\section{Oxidant diffusion across a linear pressure profile: a wrong average and its repair}

\subsection{Model and conventions}

An oxide film of thickness $L$ covers a concave silicon trench wall that is flat enough to be treated as planar. The depth $x$ runs from the oxide surface, $x=0$, to the silicon interface, $x=L$. Pressure counts positive in compression and is prescribed as $p(x)=p_i x/L$, with $p_i>0$. At uniform temperature $T$ the oxidant diffusivity is taken to be $D_0\exp(-pV/k_BT)$, with a constant activation volume $V>0$, so that
\begin{equation}
D(x)=D_0\,e^{-ux/L},\qquad u=\frac{p_iV}{k_BT}.
\label{eq:D}
\end{equation}
The oxidant is dilute and its solubility is taken to be independent of pressure, so the pressure gradient drives no drift. Transport by motion of the oxide is left out of the model. The flux, counted positive toward the silicon, is then
\begin{equation}
F=-D(x)\,\frac{dC}{dx},
\label{eq:fick}
\end{equation}
where $C$ is the oxidant concentration. No oxidant is consumed inside the film, so in the steady state $F$ is independent of $x$. With $C(0)=C_s$, $C(L)=C_i$ and $\Delta C=C_s-C_i>0$, the effective diffusivity is defined by
\begin{equation}
F=D_{\mathrm{eff}}\,\frac{\Delta C}{L}.
\label{eq:def}
\end{equation}
Angle brackets denote the thickness average, $\langle f\rangle=L^{-1}\int_0^L f\,dx$.

The numerical example has a temperature of 950\,$^\circ$C, that is $T=1223.15$~K, and $p_i=0.8$~GPa. With an assumed activation volume $V=50$~\AA$^3$ these give $u=2.37$. All numerical results below belong to this model.

\subsection{The wrong attempt}

\emph{The following argument is wrong, and so is its result}; the subscript $w$ marks the quantities it produces. Since the steady flux is uniform, it equals its own average,
\begin{equation}
F=\left\langle D\left(-\frac{dC}{dx}\right)\right\rangle .
\label{eq:avg}
\end{equation}
The mean of $-dC/dx$ is $\Delta C/L$. The attempt multiplies this mean gradient by the mean diffusivity:
\begin{equation}
F_w=\langle D\rangle\left\langle-\frac{dC}{dx}\right\rangle
=\langle D\rangle\,\frac{\Delta C}{L}
\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Comparison with Eq.~\eqref{eq:def} then identifies the effective diffusivity with the arithmetic mean $D_w=\langle D\rangle$,
\begin{equation}
\frac{D_w}{D_0}=\frac{1}{L}\int_0^L e^{-ux/L}\,dx=\frac{1-e^{-u}}{u}
\qquad\text{(wrong as }D_{\mathrm{eff}}/D_0\text{)}.
\label{eq:wrong}
\end{equation}
This expression tends to 1 as $u\to0$, decreases with increasing pressure, and lies between the extreme local values $e^{-u}$ and 1. None of these three checks exposes the error.

\subsection{The symptom}

A correct steady flux, inserted in the local law \eqref{eq:fick}, must carry the concentration from $C_s$ at the surface to $C_i$ at the interface. Integrating Eq.~\eqref{eq:fick} inward from $C_s$ with the flux $F_w$ gives
\begin{equation}
C_w(x)=C_s-F_w\int_0^x\frac{dx'}{D(x')}
=C_s-\Delta C\,\frac{(1-e^{-u})(e^{ux/L}-1)}{u^2}.
\label{eq:Cw}
\end{equation}
At the interface this becomes $C_w(L)=C_s-R\,\Delta C$, where
\begin{equation}
R(u)=\frac{(1-e^{-u})(e^{u}-1)}{u^2}
=\left[\frac{\sinh(u/2)}{u/2}\right]^2 .
\label{eq:R}
\end{equation}
Because $\sinh z>z$ for $z>0$, $R$ exceeds 1 for every $u>0$. The flux $F_w$ needs a larger concentration drop than the boundary values supply, and the profile misses its own boundary condition.

For a perfectly absorbing interface, $C_i=0$, the profile \eqref{eq:Cw} crosses zero inside the oxide, at the depth
\begin{equation}
\frac{x_0}{L}=\frac{1}{u}\ln\!\left(1+\frac{u^2}{1-e^{-u}}\right).
\label{eq:x0}
\end{equation}
In the example $x_0/L=0.833$. Beyond this depth the concentration is negative, and it reaches $C_w(L)=-0.564\,C_s$ at the interface.

Imposing a straight concentration profile between the two boundary values does not rescue the attempt. The local flux would then be $D(x)\Delta C/L$, whose average is $F_w$ but whose value falls by the factor $e^u=10.7$ from surface to interface. More oxidant would enter the film than leave it, contrary to the steady state.

\subsection{The faulty line}

Equation~\eqref{eq:avg} is correct, and so is the integral in Eq.~\eqref{eq:wrong}. The fault lies in Eq.~\eqref{eq:slip}, which replaces the average of a product by the product of the averages. The two factors are tied together by $-dC/dx=F/D$: the gradient is steep where the diffusivity is small. The product of their averages is therefore
\begin{equation}
\langle D\rangle\left\langle-\frac{dC}{dx}\right\rangle
=F\,\langle D\rangle\left\langle\frac{1}{D}\right\rangle\ge F .
\label{eq:cs}
\end{equation}
The last step is the Cauchy--Schwarz inequality applied to $D^{1/2}$ and $D^{-1/2}$. For a continuous positive $D(x)$, equality requires $D$ to be constant. The arithmetic mean thus overestimates the flux for any nonuniform profile of this kind, whichever way the diffusivity varies across the film.

\subsection{The mended derivation}

The quantity shared by all depths is the flux, so it is $F$ that can be taken outside an integral. Dividing Eq.~\eqref{eq:fick} by $D$ before integrating gives
\begin{equation}
\Delta C=F\int_0^L\frac{dx}{D(x)}
=\frac{F}{D_0}\int_0^L e^{ux/L}\,dx
=\frac{FL}{D_0}\,\frac{e^u-1}{u}.
\label{eq:series}
\end{equation}
Each slice contributes a resistance $dx/D$, and these resistances add. Comparison with Eq.~\eqref{eq:def} yields the harmonic mean,
\begin{equation}
\frac{D_{\mathrm{eff}}}{D_0}=\frac{1}{D_0\langle 1/D\rangle}=\frac{u}{e^u-1}.
\label{eq:right}
\end{equation}
Stopping the integration at depth $x$ gives the concentration,
\begin{equation}
C(x)=C_s-\Delta C\,\frac{e^{ux/L}-1}{e^u-1}.
\label{eq:C}
\end{equation}
This profile meets both boundary values, stays between them, and returns the same flux $D_{\mathrm{eff}}\Delta C/L$ at every depth when inserted in Eq.~\eqref{eq:fick}. The symptom has disappeared. Equation~\eqref{eq:right} holds for steady planar diffusion with a linear pressure profile, constant $V$ and $T$, and pressure-independent solubility.

The correct profile bows above the straight line of a uniform diffusivity and falls most steeply next to the silicon, where $D$ is smallest, to end exactly at $C_i$. The wrong profile $C_w$ is steeper at every depth by the factor $R=1.56$, so it crosses zero at $x_0/L=0.833$ and ends at $-0.564\,C_s$. The curves are Eqs.~\eqref{eq:C} and~\eqref{eq:Cw}, plotted as $C/C_s$ against $x/L$ for $u=2.37$ and an absorbing interface, $C_i=0$.

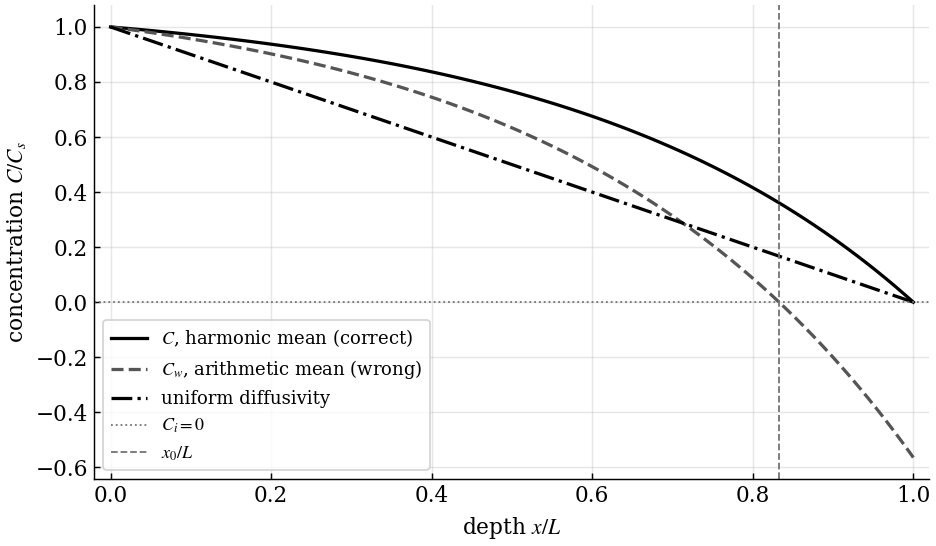

The two averages weight the film in opposite ways. The half next to the silicon holds the fraction $1/(1+e^{-u/2})$ of the resistance, which is 76.6\,\% in the example. It contributes the fraction $1/(1+e^{u/2})$, or 23.4\,\%, to the arithmetic mean.

\subsection{Size of the error}

Dividing Eq.~\eqref{eq:wrong} by Eq.~\eqref{eq:right} shows that $D_w/D_{\mathrm{eff}}$ is the factor $R$ of Eq.~\eqref{eq:R}. For small $u$,
\begin{equation}
\frac{D_{\mathrm{eff}}}{D_0}=1-\frac{u}{2}+\frac{u^2}{12}+\dots,\qquad
\frac{D_w}{D_0}=1-\frac{u}{2}+\frac{u^2}{6}+\dots,
\label{eq:small}
\end{equation}
so $R=1+u^2/12+\dots$, and a check to first order in the pressure cannot distinguish the two results. For large $u$, $R$ grows as $e^u/u^2$.

For the trench wall the correct ratio is $D_{\mathrm{eff}}/D_0=0.245$, whereas the wrong attempt gives 0.383. At fixed boundary concentrations the flux is overestimated by the factor $R=1.56$, or by 56\,\%. Table~\ref{tab:error} repeats the comparison for two further assumed activation volumes.

\begin{table}[ht]
\centering
\caption{Correct and wrong averages at 950\,$^\circ$C and $p_i=0.8$~GPa for three assumed activation volumes.}
\label{tab:error}
\begin{tabular}{ccccc}
\hline
$V$ (\AA$^3$) & $u$ & $D_{\mathrm{eff}}/D_0$ & $D_w/D_0$ (wrong) & $R$ \\
\hline
25 & 1.18 & 0.522 & 0.586 & 1.12 \\
50 & 2.37 & 0.245 & 0.383 & 1.56 \\
100 & 4.74 & 0.0419 & 0.209 & 5.00 \\
\hline
\end{tabular}
\end{table}

To carry the error into the growth law, let $N$ oxidant molecules be incorporated per unit volume of oxide, so that $N\,dL/dt=F$. For quasi-steady growth from zero thickness, with $C_i=0$ and with $C_s$ and $p_i$ held constant, integration gives
\begin{equation}
L^2=\frac{2D_{\mathrm{eff}}C_s}{N}\,t .
\label{eq:growth}
\end{equation}
The wrong average makes the thickness at a given time too large by the factor $\sqrt{R}=1.25$. It predicts a time to reach a given thickness that is $1/R=0.639$ of the correct one.

The effect of the wall curvature can be bounded with the same resistance integral. On a concave cylindrical wall the oxide surface has radius $a$ and the interface has radius $a+L$. Steady transport keeps $(a+x)F(x)$ constant, so for the same $D(x)$ the interface flux $F_i$ obeys
\begin{equation}
\Delta C=F_i\int_0^L\frac{a+L}{a+x}\,\frac{dx}{D(x)} .
\label{eq:curved}
\end{equation}
The geometric factor lies between 1 and $1+L/a$, so the resistance exceeds its planar value by a fraction of at most $L/a$. For an assumed $L/a=0.02$, evaluation of Eq.~\eqref{eq:curved} gives an excess of 0.63\,\%. In this example the planar treatment therefore overestimates the interface flux by less than a tenth of the 56\,\% caused by averaging $D$ instead of $1/D$.